# Uhrig dynamical decoupling: pulse times and order of suppression

A sequence of $N$ instantaneous $\pi$ pulses can remove the first $N$ Taylor terms of a time-dependent detuning from the phase that a two-level system accumulates in a time $T$. No smaller number of pulses does this, and the requirement fixes the $N$ pulse times uniquely.

## Premises and notation

**(i) Pure dephasing.** In the frame rotating at the nominal transition frequency, the Hamiltonian between pulses is

$$H(t)=\frac{\hbar}{2}\,\beta(t)\,\sigma_z ,$$

where $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices. The detuning $\beta(t)$ is a real, continuous function with the dimension of an angular frequency. It is affected neither by the state of the two-level system nor by the pulses.

**(ii) Ideal pulses.** At $N\ge1$ times $0<t_1<\dots<t_N<T$ the system is rotated instantaneously by $\pi$ about the $x$ axis, with the operator $P=e^{-i\pi\sigma_x/2}=-i\sigma_x$. With $t_0=0$ and $t_{N+1}=T$, the switching function is

$$y(t)=(-1)^j\qquad\text{for } t_j<t<t_{j+1},\quad j=0,\dots,N .$$

When $T$ is varied, the ratios $t_j/T$ stay fixed. Orders in $T$ refer to $T\to0$ at fixed $N$.

**(iii) Stationary ensemble.** For statements about coherence, $\beta$ is drawn from an ensemble that is independent of the initial state. Averages are written $\langle\cdots\rangle$. The correlation function depends on the time difference alone:

$$C(\tau)=\langle\beta(t+\tau)\beta(t)\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,e^{-i\omega\tau}.$$

The two-sided spectrum $S$ is even and non-negative, and may contain delta lines. Its moments are

$$\mu_{2k}=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\omega^{2k}S(\omega),$$

and $\mu_0=\langle\beta^2\rangle$ is taken to be finite. A *hard cutoff* means $S(\omega)=0$ for $|\omega|>\omega_c$. It implies $\mu_{2k}\le\mu_0\,\omega_c^{2k}$ for every $k$.

The accumulated phase and the moments of the switching function are

$$\varphi=\int_0^T y(t)\,\beta(t)\,dt,\qquad M_k=\int_0^T y(t)\,t^k\,dt .$$

The coherence is $W=\langle e^{-i\varphi}\rangle$, and the decay exponent is $\chi=-\ln|W|$. A recurring factor is abbreviated as

$$K_N=\frac{T^{N+1}}{4^N\,N!}.$$

## Statement

Let the pulses be applied at the Uhrig times

$$t_j=T\sin^2\frac{j\pi}{2N+2},\qquad j=1,\dots,N. \tag{1}$$

**A. Moments.** The first $N$ moments vanish and the next one does not:

$$M_0=M_1=\dots=M_{N-1}=0,\qquad M_N=(-1)^N\,\frac{T^{N+1}}{4^N}. \tag{2}$$

**B. Least pulse number.** No sequence of fewer than $N$ pulses makes $M_0,\dots,M_{N-1}$ vanish. Among sequences of $N$ pulses, (1) is the unique one that does.

**C. Phase.** If $\beta$ has $N$ continuous derivatives on $[0,T]$, there is a time $\xi$ in this interval such that

$$\varphi=(-1)^N K_N\,\beta^{(N)}(\xi). \tag{3}$$

Hence $\varphi=O(T^{N+1})$.

**D. Coherence.** If $\mu_{2N}$ is finite, then

$$\langle\varphi^2\rangle\le\mu_{2N}K_N^2,\qquad \lim_{T\to0}\frac{\langle\varphi^2\rangle}{K_N^2}=\mu_{2N}, \tag{4}$$

and $\chi=O(T^{2N+2})$. A hard cutoff meets the condition for every $N$. For zero-mean Gaussian noise with a hard cutoff, at any $T$,

$$\chi=\frac12\langle\varphi^2\rangle\le\frac{\mu_0T^2}{2}\left[\frac{(\omega_cT/4)^N}{N!}\right]^2. \tag{5}$$

## Proof

### 1. Reduction of the evolution to one phase

Between $t_j$ and $t_{j+1}$ the Hamiltonian is diagonal, so the propagator over this interval is $R(\varphi_j)$, where

$$R(\vartheta)=e^{-i\vartheta\sigma_z/2},\qquad \varphi_j=\int_{t_j}^{t_{j+1}}\beta(t)\,dt .$$

The propagator of the whole sequence is

$$U(T)=R(\varphi_N)\,P\,R(\varphi_{N-1})\cdots P\,R(\varphi_0).$$

Since $\sigma_z\sigma_x=-\sigma_x\sigma_z$, one has $R(\vartheta)P=PR(-\vartheta)$. The factor $R(\varphi_j)$ has $j$ pulse operators on its right. Moving all pulse operators to the far left therefore reverses its argument $j$ times. Rotations about $z$ add, and $\sum_j(-1)^j\varphi_j=\varphi$, so

$$U(T)=P^N\,e^{-i\varphi\sigma_z/2}. \tag{6}$$

The second factor is the propagator of the toggling-frame Hamiltonian $\tilde H(t)=\tfrac{\hbar}{2}y(t)\beta(t)\sigma_z$. Every term of its Magnus expansion beyond the first contains a commutator $[\tilde H(t),\tilde H(t')]$, which is zero. The expansion thus ends with its first term, and the effective Hamiltonian is

$$H_{\mathrm{eff}}=\frac1T\int_0^T\tilde H(t)\,dt=\frac{\hbar\varphi}{2T}\,\sigma_z .$$

The rotation $P^N$ is the same for all members of the ensemble and can be undone. Apart from it, (6) leaves the populations unchanged and multiplies the density-matrix element $\rho_{\uparrow\downarrow}$ by $e^{-i\varphi}$, where $\uparrow$ and $\downarrow$ label $\sigma_z=+1$ and $-1$. The ensemble average of this factor is $W$.

### 2. The moments (statement A)

Substitute

$$t=T\sin^2\frac{\theta}{2}=\frac T2\,(1-\cos\theta),\qquad dt=\frac T2\sin\theta\,d\theta,\qquad 0\le\theta\le\pi .$$

The map is increasing, and it sends the equally spaced angles $\theta_j=j\pi/(N+1)$ to the times (1). These angles are the zeros of $\sin[(N+1)\theta]$ inside $(0,\pi)$. As a function of $\theta$, the switching function is therefore the square wave

$$f(\theta)=\operatorname{sgn}\sin[(N+1)\theta]=\frac4\pi\sum_{l=1,3,5,\dots}\frac{\sin[l(N+1)\theta]}{l}.$$

This Fourier series converges in the mean square, so it may be multiplied by $\sin n\theta$ and integrated term by term. For positive integers $n$ and $n'$, $\int_0^\pi\sin n\theta\,\sin n'\theta\,d\theta=\tfrac{\pi}{2}\delta_{nn'}$. The lowest harmonic in $f$ is $N+1$, with coefficient $4/\pi$, which gives

$$\int_0^\pi f(\theta)\sin n\theta\,d\theta=\begin{cases}0,& n=1,\dots,N,\\ 2,& n=N+1.\end{cases} \tag{7}$$

In the new variable the moments read

$$M_k=\left(\frac T2\right)^{k+1}\int_0^\pi f(\theta)\,(1-\cos\theta)^k\sin\theta\,d\theta .$$

The factor that multiplies $f$ is a finite sine sum. Indeed,

$$(1-\cos\theta)\sin n\theta=\sin n\theta-\tfrac12\sin(n+1)\theta-\tfrac12\sin(n-1)\theta ,$$

so each multiplication by $1-\cos\theta$ raises the highest harmonic by one and multiplies its coefficient by $-\tfrac12$. Induction, starting from $\sin\theta$, gives

$$(1-\cos\theta)^k\sin\theta=\left(-\tfrac12\right)^k\sin(k+1)\theta+\sum_{n=1}^{k}c_{kn}\sin n\theta$$

with constants $c_{kn}$. For $k\le N-1$ all harmonics lie between $1$ and $N$, and (7) gives $M_k=0$. For $k=N$ the highest harmonic survives:

$$M_N=\left(\frac T2\right)^{N+1}\left(-\frac12\right)^N\cdot2=(-1)^N\frac{T^{N+1}}{4^N}.$$

This proves (2). By linearity, $\int_0^T y\,p\,dt=0$ for every polynomial $p$ of degree at most $N-1$.

### 3. Least number and uniqueness (statement B)

Take any sequence of $N'$ pulses at times $0<s_1<\dots<s_{N'}<T$, with switching function $\tilde y$, and form the polynomial

$$\tilde q(t)=\prod_{j=1}^{N'}(s_j-t).$$

It is positive at $t=0$ and changes sign at each pulse and nowhere else. It therefore has the sign of $\tilde y$, and

$$\int_0^T\tilde y\,\tilde q\,dt=\int_0^T|\tilde q|\,dt>0 .$$

The left side is a linear combination of the moments of $\tilde y$ with indices $0,\dots,N'$, so at least one of these is nonzero. If all moments up to index $N-1$ vanish, it follows that $N'\ge N$.

The same argument limits the order of the phase. For $N'<N$, let $k\le N'$ be the index of the first nonzero moment. The smooth detuning $\beta\propto t^k$ then gives a nonzero phase proportional to $T^{k+1}$, which is not $O(T^{N+1})$.

For uniqueness, let $N'=N$ and suppose that the first $N$ moments of $\tilde y$ vanish. Let $y$ belong to the times (1), and put

$$q(t)=\prod_{j=1}^{N}(t_j-t),$$

so that $yq=|q|$. Both $q$ and $\tilde q$ have the leading term $(-1)^Nt^N$. Their difference has degree at most $N-1$, and its integral against either switching function is zero. With all integrals taken over $[0,T]$,

$$\int|q|=\int y\,q=\int y\,\tilde q\le\int|\tilde q|=\int\tilde y\,\tilde q=\int\tilde y\,q\le\int|q| .$$

The two ends of the chain agree, so both inequalities are equalities. The first of them then requires $y\tilde q=|\tilde q|$ almost everywhere. Thus $y$ has the sign of $\tilde q$, that is, $y=\tilde y$, and $s_j=t_j$ for all $j$.

### 4. The accumulated phase (statement C)

The integral of $|q|$ follows from (2), because the powers of $t$ below $t^N$ contribute nothing:

$$\int_0^T|q|\,dt=\int_0^T y\,q\,dt=(-1)^NM_N=\frac{T^{N+1}}{4^N}. \tag{8}$$

Let $p$ be the polynomial of degree at most $N-1$ that agrees with $\beta$ at $t_1,\dots,t_N$. For a function with $N$ continuous derivatives, the remainder theorem of Lagrange interpolation states that for each $t$ there is a point $\xi_t$ in $[0,T]$ with

$$\beta(t)-p(t)=\frac{\beta^{(N)}(\xi_t)}{N!}\prod_{j=1}^N(t-t_j)=\frac{(-1)^N}{N!}\,\beta^{(N)}(\xi_t)\,q(t).$$

Subtracting $p$ from $\beta$ leaves the phase unchanged, by step 2. With $yq=|q|$,

$$\varphi=\int_0^T y\,(\beta-p)\,dt=\frac{(-1)^N}{N!}\int_0^T\beta^{(N)}(\xi_t)\,|q(t)|\,dt .$$

The weight $|q|$ is non-negative and has the integral (8). Hence $(-1)^N\varphi/K_N$ lies between the minimum and the maximum of $\beta^{(N)}$ on $[0,T]$. By the intermediate value theorem it equals $\beta^{(N)}(\xi)$ for some $\xi$, which is (3). In particular,

$$|\varphi|\le K_N\max_{0\le t\le T}\left|\beta^{(N)}(t)\right|, \tag{9}$$

and $\varphi/K_N\to(-1)^N\beta^{(N)}(0)$ as $T\to0$.

### 5. The ensemble average (statement D)

Define the filter amplitude $Y(\omega)=\int_0^T y(t)\,e^{i\omega t}\,dt$. Integration over each interval gives, for any pulse times and $\omega\ne0$,

$$Y(\omega)=\frac{i}{\omega}\left[1+2\sum_{j=1}^N(-1)^je^{i\omega t_j}+(-1)^{N+1}e^{i\omega T}\right]. \tag{10}$$

Inserting the spectral representation of $C$ into the mean square of the phase yields

$$\langle\varphi^2\rangle=\int_0^T\!\!\int_0^T y(t)\,y(t')\,C(t-t')\,dt\,dt'=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,|Y(\omega)|^2. \tag{11}$$

To bound $Y$, fix $\omega$ and write $Y=|Y|e^{i\psi}$. Then $|Y|=\int_0^T y(t)\cos(\omega t-\psi)\,dt$. This integral has the form of $\varphi$, with a real function whose $N$th derivative is at most $|\omega|^N$ in magnitude. For the Uhrig times, (9) therefore gives

$$|Y(\omega)|\le K_N\,|\omega|^N. \tag{12}$$

Substitution in (11) proves the inequality in (4).

For the limit, expand the exponential in the definition of $Y$:

$$Y(\omega)=\sum_{k=0}^\infty\frac{(i\omega)^k}{k!}\,M_k . \tag{13}$$

By (2) the first nonzero term is $(-i\omega)^NK_N$. Since $|M_k|\le T^{k+1}$, the later terms sum to $O(T^{N+2})$ at fixed $\omega$. Hence $|Y|^2/K_N^2\to\omega^{2N}$ as $T\to0$. By (12), $S|Y|^2/K_N^2$ is bounded by $\omega^{2N}S$, which is integrable when $\mu_{2N}$ is finite. The dominated convergence theorem then gives the limit in (4).

For any distribution of $\varphi$, the inequality $\cos\varphi\ge1-\varphi^2/2$ implies

$$1\ge|W|\ge\langle\cos\varphi\rangle\ge1-\tfrac12\langle\varphi^2\rangle .$$

Once $T$ is small enough that $\langle\varphi^2\rangle<2$, this gives

$$0\le\chi\le-\ln\left(1-\tfrac12\langle\varphi^2\rangle\right)=O(T^{2N+2}).$$

If $\beta$ is a zero-mean Gaussian process, the linear functional $\varphi$ is a zero-mean Gaussian variable, and its characteristic function gives $W=e^{-\langle\varphi^2\rangle/2}$. Combining this with (4) and $\mu_{2N}\le\mu_0\omega_c^{2N}$ proves (5).

Raising $N$ to $N+1$ multiplies the bound (5) by $[\omega_cT/(4N+4)]^2$. A further pulse thus lowers the bound when $N+1>\omega_cT/4$, and at fixed $T$ the bound tends to zero as $N\to\infty$.

Fewer pulses do not reach the order $T^{2N+2}$. For $N'<N$ pulses, the series (13) starts at some index $k\le N'$, by step 3. With a hard cutoff it converges uniformly over the band, so $\langle\varphi^2\rangle$ has the leading term $\mu_{2k}(M_k/k!)^2$, provided $\mu_{2k}>0$. For Gaussian noise $\chi$ then starts at the lower power $T^{2k+2}$.

### 6. The condition on the spectrum cannot be dropped

Consider zero-mean Gaussian noise with $C(\tau)=\mu_0e^{-|\tau|/\tau_c}$. Its spectrum is $S=2\mu_0\tau_c/(1+\omega^2\tau_c^2)$, for which $\mu_2$ diverges. Take any sequence with $M_0=0$ and put $G(t)=\int_0^t y(t')\,dt'$, so that $G(0)=G(T)=0$.

In (11), expand $C=\mu_0(1-|t-t'|/\tau_c)+O(T^2)$. The constant contributes $\mu_0M_0^2=0$. For the second term, integration by parts gives

$$\int_0^T y(t')\,|t-t'|\,dt'=\int_0^T G(t')\operatorname{sgn}(t-t')\,dt' .$$

The derivative of the right side with respect to $t$ is $2G(t)$. Multiplying by $y(t)$ and integrating by parts again therefore gives $-2\int_0^TG^2\,dt$, and

$$\chi=\frac{\mu_0}{\tau_c}\int_0^T G(t)^2\,dt+O(T^4).$$

The function $G$ equals $T$ times a fixed nonzero function of $t/T$. The leading term is thus positive and proportional to $T^3$, whatever the number of pulses. For one pulse at $T/2$ it is $\mu_0T^3/(12\tau_c)$.

## Illustration: a model ⁸⁷Rb ensemble in an optical dipole trap

### Model

Two internal states of each atom form the two-level system. The atoms are assumed to move classically and without collisions in an isotropic harmonic potential $V=\tfrac12m\omega_0^2r^2$, on trajectories that do not depend on the internal state. The trapping light is assumed to shift the two levels unequally, so that

$$\beta(t)=\beta_0+\frac{\eta}{\hbar}\,V(\mathbf r(t)),$$

with a constant $\beta_0$ and a dimensionless coupling $\eta$. The motion has a Boltzmann distribution at temperature $\Theta$.

Along each axis $\nu=1,2,3$, an atom with energy $E_\nu$ and oscillation phase $\alpha_\nu$ has the potential energy

$$E_\nu\cos^2(\omega_0t+\alpha_\nu)=\frac{E_\nu}{2}\left[1+\cos(2\omega_0t+2\alpha_\nu)\right].$$

The phase-space element of one axis is $dE_\nu\,d\alpha_\nu/\omega_0$. The phases are therefore uniform, and the energies are independent and exponentially distributed, with $\langle E_\nu\rangle=k_B\Theta$ and $\langle E_\nu^2\rangle=2(k_B\Theta)^2$. Averaging over both gives

$$C(\tau)=\text{const}+3b^2\cos2\omega_0\tau,\qquad b=\frac{\eta\,k_B\Theta}{2\hbar}.$$

The spectrum consists of lines at $0$ and $\pm2\omega_0$. The model thus has a hard cutoff $\omega_c=2\omega_0$, and $\mu_{2N}=3b^2(2\omega_0)^{2N}$ for $N\ge1$. At given $\omega_0$ the atomic mass does not enter.

### Coherence

The phase of one atom is

$$\varphi=\beta_0M_0+\sum_{\nu=1}^3\frac{\eta E_\nu}{2\hbar}\left[M_0+|Y(2\omega_0)|\cos\gamma_\nu\right],$$

where $\gamma_\nu=2\alpha_\nu+\arg Y(2\omega_0)$ is uniform modulo $2\pi$. Put $a=b\,|Y(2\omega_0)|$. The average of $e^{-i\varphi}$ over $E_\nu$ gives a factor $(1+ibM_0+ia\cos\gamma_\nu)^{-1}$ for each axis. The average over $\gamma_\nu$ follows from

$$\frac1{2\pi}\int_0^{2\pi}\frac{d\gamma}{z+ia\cos\gamma}=\frac{1}{\sqrt{z^2+a^2}},\qquad \operatorname{Re}z>0,$$

with the root that equals $z$ at $a=0$. The three axes together give

$$|W|=\left|(1+ibM_0)^2+a^2\right|^{-3/2}. \tag{14}$$

Without pulses, $M_0=T$ and (10) applies with $N=0$. For any sequence with $M_0=0$, (14) reduces to

$$\chi=\tfrac32\ln(1+a^2). \tag{15}$$

For such a sequence (11) gives $\langle\varphi^2\rangle=3a^2$. Since $\ln(1+a^2)\le a^2$, (4) bounds the exponent of the Uhrig sequence by

$$\chi\le\tfrac12\mu_{2N}K_N^2=\frac32\,(bT)^2\left[\frac{(\omega_0T/2)^N}{N!}\right]^2, \tag{16}$$

and the ratio of the two sides tends to 1 as $T\to0$.

### Numbers

Take an assumed trap frequency $\omega_0/2\pi$ of 100 Hz and an assumed coupling $\eta$ of 0.001, at a temperature of 1.0 × 10⁻⁵ K and a duration $T$ of 4 ms. The results below are those of this model. The parameters give $bT$ = 2.62 and $\omega_cT$ = 5.03. Without pulses, (14) gives $|W|$ = 0.0479.

The table lists $\chi$ from (10) and (15) for the Uhrig times, together with the bound (16). The last column is for equally spaced pulses at $t_j=(j-\tfrac12)T/N$. These also have $M_0=0$, since each pulse bisects a cell of length $T/N$, and they coincide with (1) for $N=1$ and $N=2$.

| $N$ | $\chi$, Uhrig times | Bound (16) | $\chi$, equal spacing |
|---|---|---|---|
| 1 | 2.27 | 16.2 | 2.27 |
| 2 | 1.58 | 6.41 | 1.58 |
| 3 | 0.496 | 1.12 | 0.240 |
| 4 | 0.0635 | 0.111 | 0.0310 |
| 6 | 2.06 × 10⁻⁴ | 3.08 × 10⁻⁴ | 0.00503 |
| 8 | 1.78 × 10⁻⁷ | 2.45 × 10⁻⁷ | 0.00149 |

For $N=4$ the Uhrig pulses fall at 0.382, 1.38, 2.62 and 3.62 ms, and they raise the coherence to 0.938.

At this duration, equal spacing gives the smaller exponent for $N=3$ and $4$, and the Uhrig times give the smaller one for $N=6$ and $8$. The highest order in $T$ therefore does not imply the least $\chi$ at a given $T$. When the duration is halved at $N=4$, the Uhrig exponent falls to 9.50 × 10⁻⁵. This is a reduction by a factor of 669, which by (16) tends to $2^{2N+2}=2^{10}$ as $T\to0$. Equal spacing gives 0.00390 at the halved duration, so there the four Uhrig pulses preserve more coherence.

The exponents (15) of the two four-pulse sequences cross a little below the tabulated duration of 4 ms, as the plot of $\chi$ against $T$ shows for $\omega_0/2\pi$ = 100 Hz, $\eta$ = 0.001 and $\Theta$ = 1.0 × 10⁻⁵ K. Toward shorter durations the Uhrig exponent falls more steeply than that of equal spacing and approaches the bound (16), which is proportional to $T^{10}$. The dip for equal spacing at $T=\pi/\omega_0$ = 5.0 ms occurs because a zero of its filter amplitude (10) falls there on the spectral line at $2\omega_0$.

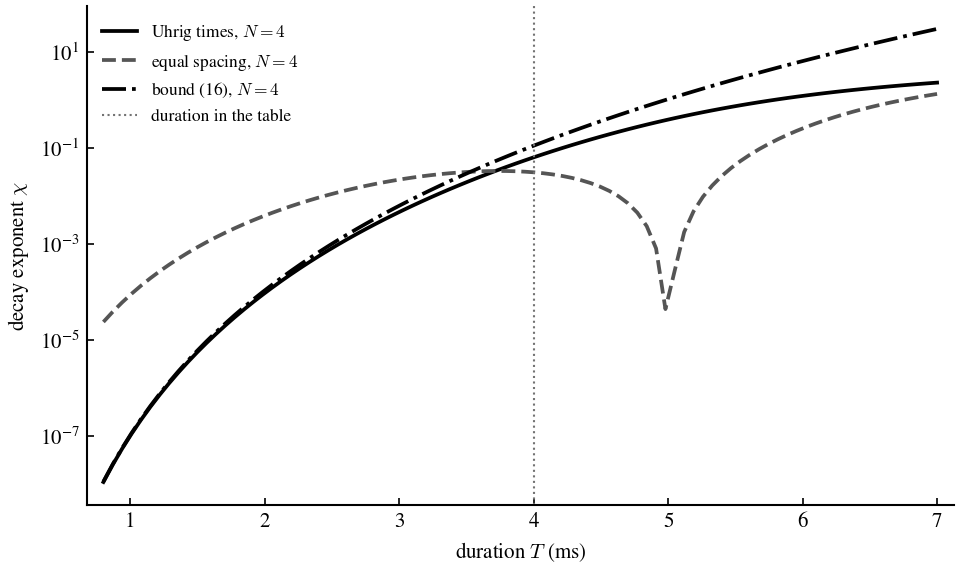

